\section*{Curvature enhancement of the tunnel field: limits and scaling}

\textbf{Model.} A channel of radius $R$ is surrounded by one uniform, charge-free dielectric of thickness $t$, and then by the gate. Both interfaces are equipotentials. At each height the tapered cell is treated as an infinitely long coaxial cylinder. $V>0$ is the magnitude of the voltage across the dielectric, and $E$ is the field magnitude in the dielectric at the channel.

\textbf{Dimensional analysis.} Uniform permittivity drops out of Laplace's equation, leaving $E,V,t,R$. Voltage and length are the independent dimensions, so two groups remain:
\begin{equation}
\frac{Et}{V}=F(x),\qquad x=\frac tR .
\end{equation}
Gauss's law makes the field at radius $r$ equal to $ER/r$. Integrating from $R$ to $R+t$ gives $V=ER\ln(1+x)$, hence
\begin{equation}
F(x)=\frac{x}{\ln(1+x)} .
\end{equation}
The planar field is $V/t$, so $F$ is the enhancement factor and $F-1$ the enhancement.

\textbf{Thin dielectric or wide channel, $x\ll1$.} From $\ln(1+x)=x(1-x/2+x^2/3-\dots)$,
\begin{equation}
F=1+\frac x2-\frac{x^2}{12}+O(x^3).
\end{equation}

\textbf{Thick dielectric or narrow channel, $x\gg1$.} From $\ln(1+x)=\ln x+1/x+O(x^{-2})$,
\begin{equation}
F=\frac{x}{\ln x}-\frac{1}{(\ln x)^2}+O\!\left(\frac{1}{x(\ln x)^2}\right).
\end{equation}

\textbf{Each parameter, the others fixed.}
\begin{itemize}
\item $V$: $E\propto V$ at every $V$; $F$ has no crossover in $V$.
\item $t\to0$: $E=V/t+V/(2R)+O(t)$. Curvature adds a constant offset.
\item $t\to\infty$: $E\simeq V/[R\ln(t/R)]$, a logarithmic fall instead of the planar $1/t$.
\item $R\to\infty$: $E=(V/t)[1+t/(2R)+O(R^{-2})]$.
\item $R\to0$: $E\simeq V/[R\ln(t/R)]$, which diverges.
\end{itemize}

\textbf{Crossovers.} The function $\ln(1+x)-2x/(2+x)$ vanishes at $x=0$ and has derivative $x^2/[(1+x)(2+x)^2]>0$. Therefore $F<1+x/2$ for $x>0$, and $R\ge5t$ guarantees an enhancement below one tenth.

Define the crossover to strong curvature by equating the leading forms $1+x/2$ and $x/\ln x$ for $x>1$:
\begin{equation}
\ln x_c=\frac{2x_c}{2+x_c},\qquad x_c=3.63.
\end{equation}
The root is unique because $\ln x-2x/(2+x)$ has derivative $(x^2+4)/[x(x+2)^2]>0$.

The thickness ratio $x=t/R$ is the only parameter of the plotted factor $F$, shown with its two leading forms. These forms cross at $x_c$ with the common value 2.82, above the full result of 2.37. The full curve approaches $1+x/2$ towards small $x$ and $x/\ln x$ towards large $x$.

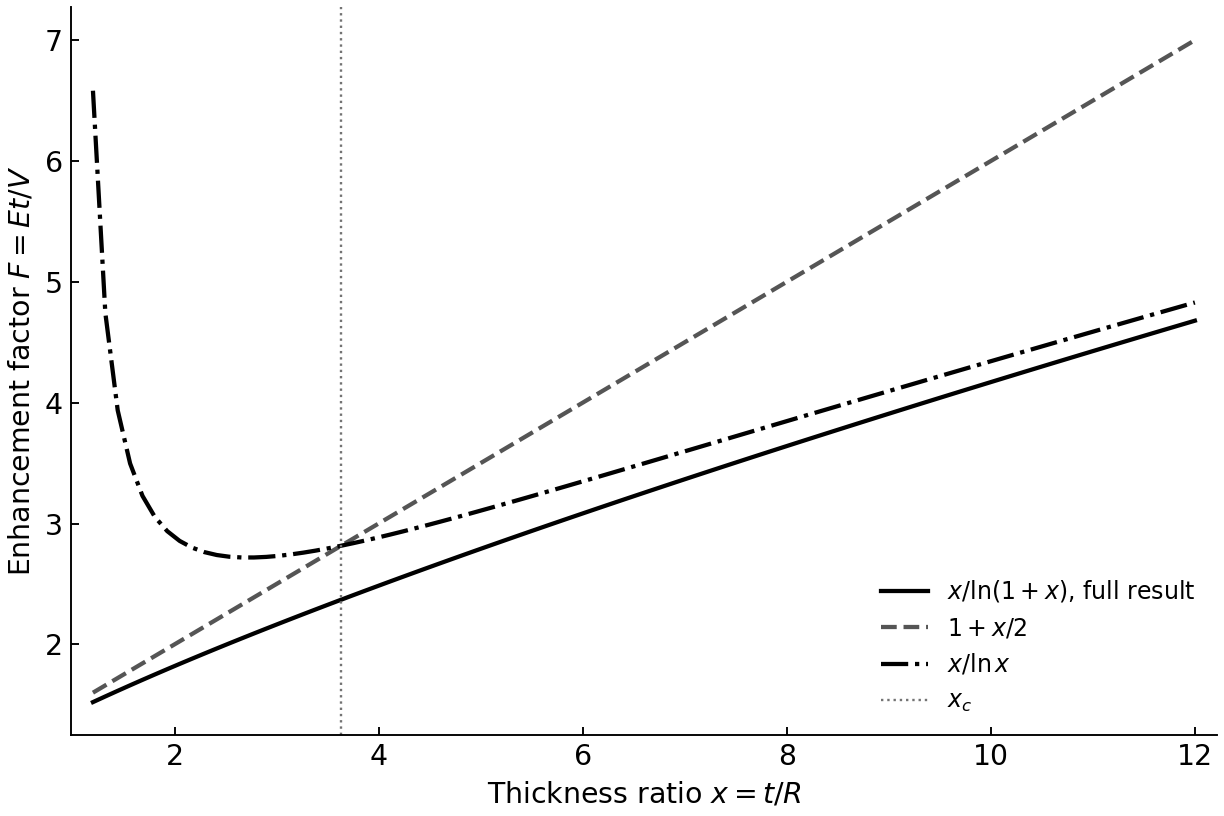

\textbf{Tapered hole.} Let the hole radius be $a=R+t$, with $t$ the same at all heights. Then
\begin{equation}
\left.\frac{\partial\ln F}{\partial\ln a}\right|_t=F-1-x<0,
\end{equation}
so narrowing the hole raises the field. For $a\gg t$,
\begin{equation}
F=1+\frac{t}{2a}+\frac{5t^2}{12a^2}+O(a^{-3}).
\end{equation}
As $a\to t^+$, $R\to0$ and the strong-curvature form applies.

\textbf{Numbers.} Assumed model values are $t=20$ nm, $V=15$ V and the two hole radii $a$ below. The planar field is $0.750$ V/nm.

\begin{center}
\begin{tabular}{lcc}
 & Top & Bottom\\ \hline
$a$ (nm) & 60 & 45\\
$R$ (nm) & 40 & 25\\
$x$ & 0.500 & 0.800\\
$F$ & 1.233 & 1.361\\
$1+x/2-x^2/12$ & 1.229 & 1.347\\
$E$ (V/nm) & 0.925 & 1.02
\end{tabular}
\end{center}

At equal voltage the bottom field exceeds the top field by 10.4\%. Equal fields require a bottom voltage of
\begin{equation}
V_{\rm bottom}=V\,\frac{F_{\rm top}}{F_{\rm bottom}}=13.6\ \mathrm{V}.
\end{equation}
Both positions lie below $x_c$, which corresponds to $R=t/x_c=5.51$ nm. The sufficient condition for an enhancement below one tenth is $R\ge100$ nm, which neither position meets.